# Spin coupling from a spin-independent Hamiltonian

**Student:** The Coulomb interaction contains no spin operators. How can it produce a term $\mathbf s_1\cdot\mathbf s_2$?

**Lecturer:** Through antisymmetry. Here are the premises. There are $N$ electrons with

$$H=\sum_n h(n)+\sum_{n<m}v(n,m),$$

where $h$ and $v$ act on positions alone and $v$ is symmetric in its two electrons. There are $N$ real orthonormal orbitals $\phi_1,\dots,\phi_N$. We restrict $H$ to the states in which each orbital holds one electron. Spin operators are in units of $\hbar$, and each pair is counted once.

## The swap as a spin operator

**Lecturer:** Let $P_{12}$ swap two spins 1/2, so that $P_{12}|ab\rangle=|ba\rangle$. Write

$$2\,\mathbf s_1\cdot\mathbf s_2=2s_1^zs_2^z+s_1^+s_2^-+s_1^-s_2^+ .$$

On $|{\uparrow\uparrow}\rangle$ the ladder terms vanish and the first term gives 1/2. On $|{\uparrow\downarrow}\rangle$ the first term gives $-1/2$ and the ladder terms give $|{\downarrow\uparrow}\rangle$. Adding 1/2 yields

$$\left(\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2\right)|{\uparrow\uparrow}\rangle=|{\uparrow\uparrow}\rangle,\qquad
\left(\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2\right)|{\uparrow\downarrow}\rangle=|{\downarrow\uparrow}\rangle .$$

Reversing all arrows covers the other two basis states. Hence

$$P_{12}=\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2 .$$

**Student:** Then I would use the same form for spin 1, with different constants.

**Lecturer:** Test it on the total spin $S$. From $\mathbf S_1\cdot\mathbf S_2=\tfrac12[S(S+1)-4]$, the values $x$ of $\mathbf S_1\cdot\mathbf S_2$ are $1,-1,-2$ for $S=2,1,0$. Now find the swap eigenvalues.

- $S=2$: the state $|1,1\rangle$ is symmetric, and the total lowering operator preserves symmetry. The eigenvalue is $+1$.
- $S=1$: at $M=1$ the space is spanned by $|1,0\rangle$ and $|0,1\rangle$. Their symmetric combination belongs to $S=2$, so the antisymmetric one belongs to $S=1$. The eigenvalue is $-1$.
- $S=0$: at $M=0$ there are three product states, which give two symmetric combinations and one antisymmetric one. The antisymmetric one is the $S=1$ state. The $S=0$ state is orthogonal to it, hence symmetric. The eigenvalue is $+1$.

A linear function cannot take the values $1,-1,1$ at $x=1,-1,-2$: equal values at two different points would make it constant. So try $\alpha+\beta x+\gamma x^2$:

$$\alpha+\beta+\gamma=1,\qquad \alpha-\beta+\gamma=-1,\qquad \alpha-2\beta+4\gamma=1 .$$

The first two equations give $\beta=1$ and $\alpha=-\gamma$. The third then gives $\gamma=1$, so

$$P_{12}=(\mathbf S_1\cdot\mathbf S_2)^2+\mathbf S_1\cdot\mathbf S_2-1\qquad(\text{spin }1).$$

Our orbitals hold one electron each, so the spin-1/2 identity is the one we need next.

## From antisymmetry to the Hamiltonian

**Student:** Before you go on: electrons are indistinguishable. What does "spin 1" in $\mathbf s_1$ refer to?

**Lecturer:** To the spin in orbital $\phi_1$, not to electron number 1. For a list of spins $\sigma=(\sigma_1,\dots,\sigma_N)$, define the determinant

$$|\sigma\rangle=\frac1{\sqrt{N!}}\sum_\pi \operatorname{sgn}(\pi)\prod_{n=1}^N\phi_{\pi(n)}(\mathbf r_n)\,\chi_{\sigma_{\pi(n)}}(n).$$

Electron $n$ carries orbital $\pi(n)$ together with the spin assigned to that orbital. The $2^N$ determinants are orthonormal, because the orbitals are. They therefore correspond one to one to the states of $N$ spins sitting on the orbitals.

Since $H$ is symmetric in the electrons, it commutes with the antisymmetriser. That operator is a projector, so we may antisymmetrise on one side alone:

$$\langle\sigma'|H|\sigma\rangle=\sum_\pi\operatorname{sgn}(\pi)\,
\langle\phi_1\cdots\phi_N|H|\phi_{\pi(1)}\cdots\phi_{\pi(N)}\rangle
\prod_n\delta_{\sigma'_n,\sigma_{\pi(n)}} .$$

**Student:** That has $N!$ terms. You promised me pairs.

**Lecturer:** Orthogonality removes the rest. A term $h(n)$ touches one electron. Every other electron contributes an overlap $\langle\phi_m|\phi_{\pi(m)}\rangle$, which requires $\pi(m)=m$, and then $\pi$ is the identity. A term $v(n,m)$ touches two electrons, so $\pi$ is the identity or the swap of $n$ and $m$.

The identity gives the same number for every spin list,

$$E_0=\sum_i\langle\phi_i|h|\phi_i\rangle+\sum_{i<j}\iint\phi_i(\mathbf r)^2\,v\,\phi_j(\mathbf r')^2\,d^3r\,d^3r' .$$

The swap of $i$ and $j$ has sign $-1$ and the orbital factor

$$K_{ij}=\iint\phi_i(\mathbf r)\phi_j(\mathbf r)\,v(\mathbf r,\mathbf r')\,\phi_i(\mathbf r')\phi_j(\mathbf r')\,d^3r\,d^3r' .$$

Its spin factor demands $\sigma'_i=\sigma_j$, $\sigma'_j=\sigma_i$ and all other spins unchanged. That is the matrix element $\langle\sigma'|P_{ij}|\sigma\rangle$. Therefore

$$\boxed{H_{\rm eff}=E_0-\sum_{i<j}K_{ij}P_{ij}
=E_0-\sum_{i<j}K_{ij}\left(\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j\right)}$$

This is the Heisenberg Hamiltonian, with minus twice $K_{ij}$ multiplying $\mathbf s_i\cdot\mathbf s_j$.

**Student:** Can I know the sign of $K_{ij}$ without doing the integral?

**Lecturer:** For a Coulomb repulsion $v=e^2/(4\pi\varepsilon_0\varepsilon_r|\mathbf r-\mathbf r'|)$, yes. Let $\rho_{ij}(\mathbf k)$ be the Fourier transform of $\phi_i\phi_j$. Then

$$K_{ij}=\int\frac{d^3k}{(2\pi)^3}\,\frac{e^2}{\varepsilon_0\varepsilon_r k^2}\,|\rho_{ij}(\mathbf k)|^2\ \ge 0 .$$

Each $P_{ij}$ has eigenvalues $\pm1$, so no energy lies below $E_0-\sum_{i<j}K_{ij}$. The fully polarised state has all $P_{ij}=1$ and reaches this bound.

**Student:** So electrons on neighbouring sites must align? I don't accept that as a general law.

**Lecturer:** Nor should you. The statement concerns $H$ restricted to singly occupied orbitals. States with a doubly occupied orbital lie outside that space, and mixing with them is not included in $H_{\rm eff}$.

## Three centres in a row

**Lecturer:** Put three sites on a line with equal spacing and number them in order, so that $K_{12}=K_{23}=\kappa$ and $K_{13}=\kappa'$. With $\mathbf T=\mathbf s_1+\mathbf s_3$,

$$H_{\rm eff}=E_0-\kappa-\tfrac12\kappa'-2\kappa\,\mathbf s_2\cdot\mathbf T-2\kappa'\,\mathbf s_1\cdot\mathbf s_3 .$$

Squaring $\mathbf T$ and the total spin $\mathbf S=\mathbf s_2+\mathbf T$ gives

$$\mathbf s_1\cdot\mathbf s_3=\tfrac12\left[T(T+1)-\tfrac32\right],\qquad
\mathbf s_2\cdot\mathbf T=\tfrac12\left[S(S+1)-T(T+1)-\tfrac34\right].$$

| $S$ | $T$ | $\mathbf s_2\cdot\mathbf T$ | $\mathbf s_1\cdot\mathbf s_3$ | $E-E_0$ |
|---|---|---|---|---|
| 3/2 | 1 | 1/2 | 1/4 | $-2\kappa-\kappa'$ |
| 1/2 | 0 | 0 | $-3/4$ | $-\kappa+\kappa'$ |
| 1/2 | 1 | $-1$ | 1/4 | $\kappa-\kappa'$ |

The doublets lie above the quartet by $\kappa+2\kappa'$ for $T=0$ and by $3\kappa$ for $T=1$.

**Student:** Now give me numbers, and don't just invent $\kappa$.

**Lecturer:** Take three shallow donors in a row in a model semiconductor with one conduction valley, each donor binding one electron. The envelope on donor $a$ is an assumed Gaussian,

$$g_a(\mathbf r)=(\pi\ell^2)^{-3/4}e^{-|\mathbf r-\mathbf R_a|^2/2\ell^2},$$

with assumed width $\ell=$ 3 nm, assumed spacing $d=$ 9 nm and assumed relative permittivity $\varepsilon_r=$ 12. Completing the square shows that $g_ag_b$ is a unit-charge Gaussian cloud $(\pi\ell^2)^{-3/2}e^{-r^2/\ell^2}$, centred at the midpoint of the two donors, times the overlap $e^{-|\mathbf R_a-\mathbf R_b|^2/4\ell^2}$. Neighbours overlap by $s=e^{-d^2/4\ell^2}=$ 0.105, and the two ends by $s^4$.

**Student:** Then your orbitals are not orthogonal, and the derivation fails.

**Lecturer:** So we orthogonalise first. Keep $\phi_2=g_2$ and remove its part from the ends: $u_1=g_1-sg_2$, $u_3=g_3-sg_2$. Then $\langle u_1|u_1\rangle=\langle u_3|u_3\rangle=1-s^2$ and $\langle u_1|u_3\rangle=s^4-s^2$. The combinations $u_1\pm u_3$ are mutually orthogonal, with squared norms $2(1-s^2)^2$ and $2(1-s^4)$. An orthonormal pair is therefore

$$\phi_{1,3}=\frac{u_1+u_3}{2(1-s^2)}\pm\frac{u_1-u_3}{2\sqrt{1-s^4}} .$$

Written out, $\phi_1=a g_1-c g_2+b g_3$ and $\phi_3=b g_1-c g_2+a g_3$, where

$$a,b=\frac12\left[\frac1{1-s^2}\pm\frac1{\sqrt{1-s^4}}\right],\qquad c=\frac{s}{1-s^2}=(a+b)s .$$

This choice of orbitals is part of the model. The products $\phi_1\phi_2$ and $\phi_1\phi_3$ are now sums of unit clouds at $z_m=md/2$, measured from donor 1, with weights $q_m$:

| $m$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $\phi_1\phi_2$ | 0 | $as$ | $-c$ | $bs$ | 0 |
| $\phi_1\phi_3$ | $ab$ | $-c^2$ | $(a^2+b^2)s^4+c^2$ | $-c^2$ | $ab$ |

**Student:** And the repulsion between two clouds?

**Lecturer:** The separation of two points, one drawn from each cloud, is Gaussian with variance $\ell^2$ per axis. We need the mean of its inverse length when the centres are $x\ell$ apart. As a function of the centre separation, this mean is the potential of a Gaussian charge. In units of $1/\ell$ it is

$$f(x)=\frac{\operatorname{erf}(x/\sqrt2)}{x},\qquad f(0)=\sqrt{2/\pi},$$

because $f$ is regular at the origin, vanishes at infinity and satisfies Poisson's equation,

$$\frac1x\frac{d^2(xf)}{dx^2}=-4\pi\,\frac{e^{-x^2/2}}{(2\pi)^{3/2}} .$$

Each exchange integral is then

$$K_{ij}=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\ell}\sum_{m,n=0}^{4}q_mq_n\,f\!\left(\frac{|m-n|\,d}{2\ell}\right).$$

The prefactor is 40.0 meV. The sums give $\kappa=$ 0.198 meV and $\kappa'=$ 0.00152 meV, so the end-to-end exchange is less than a tenth of the neighbour exchange. In this restricted model the quartet lies lowest. The $T=0$ doublet lies $\kappa+2\kappa'=$ 0.201 meV above it, and the $T=1$ doublet lies $3\kappa=$ 0.594 meV above it.

How do the two exchange integrals change with the donor spacing? The figure shows $\kappa$ and $\kappa'$ against $d$ on a logarithmic scale, with $\ell=$ 3 nm and $\varepsilon_r=$ 12 held fixed. Both fall as the donors move apart, but $\kappa'$ falls faster, so the end-to-end exchange matters less and less beside the neighbour exchange.

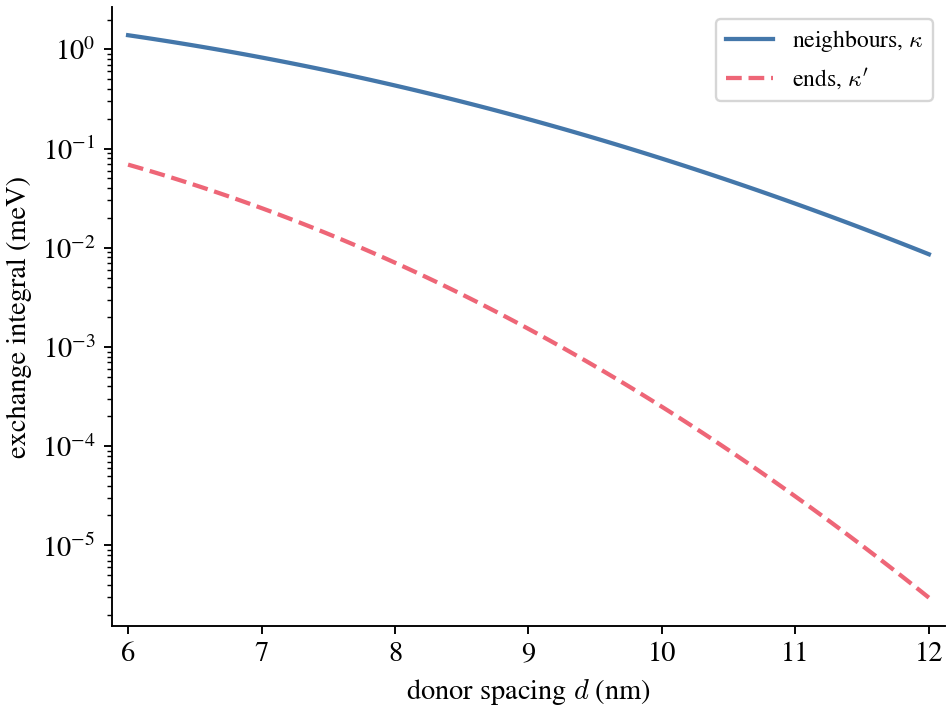

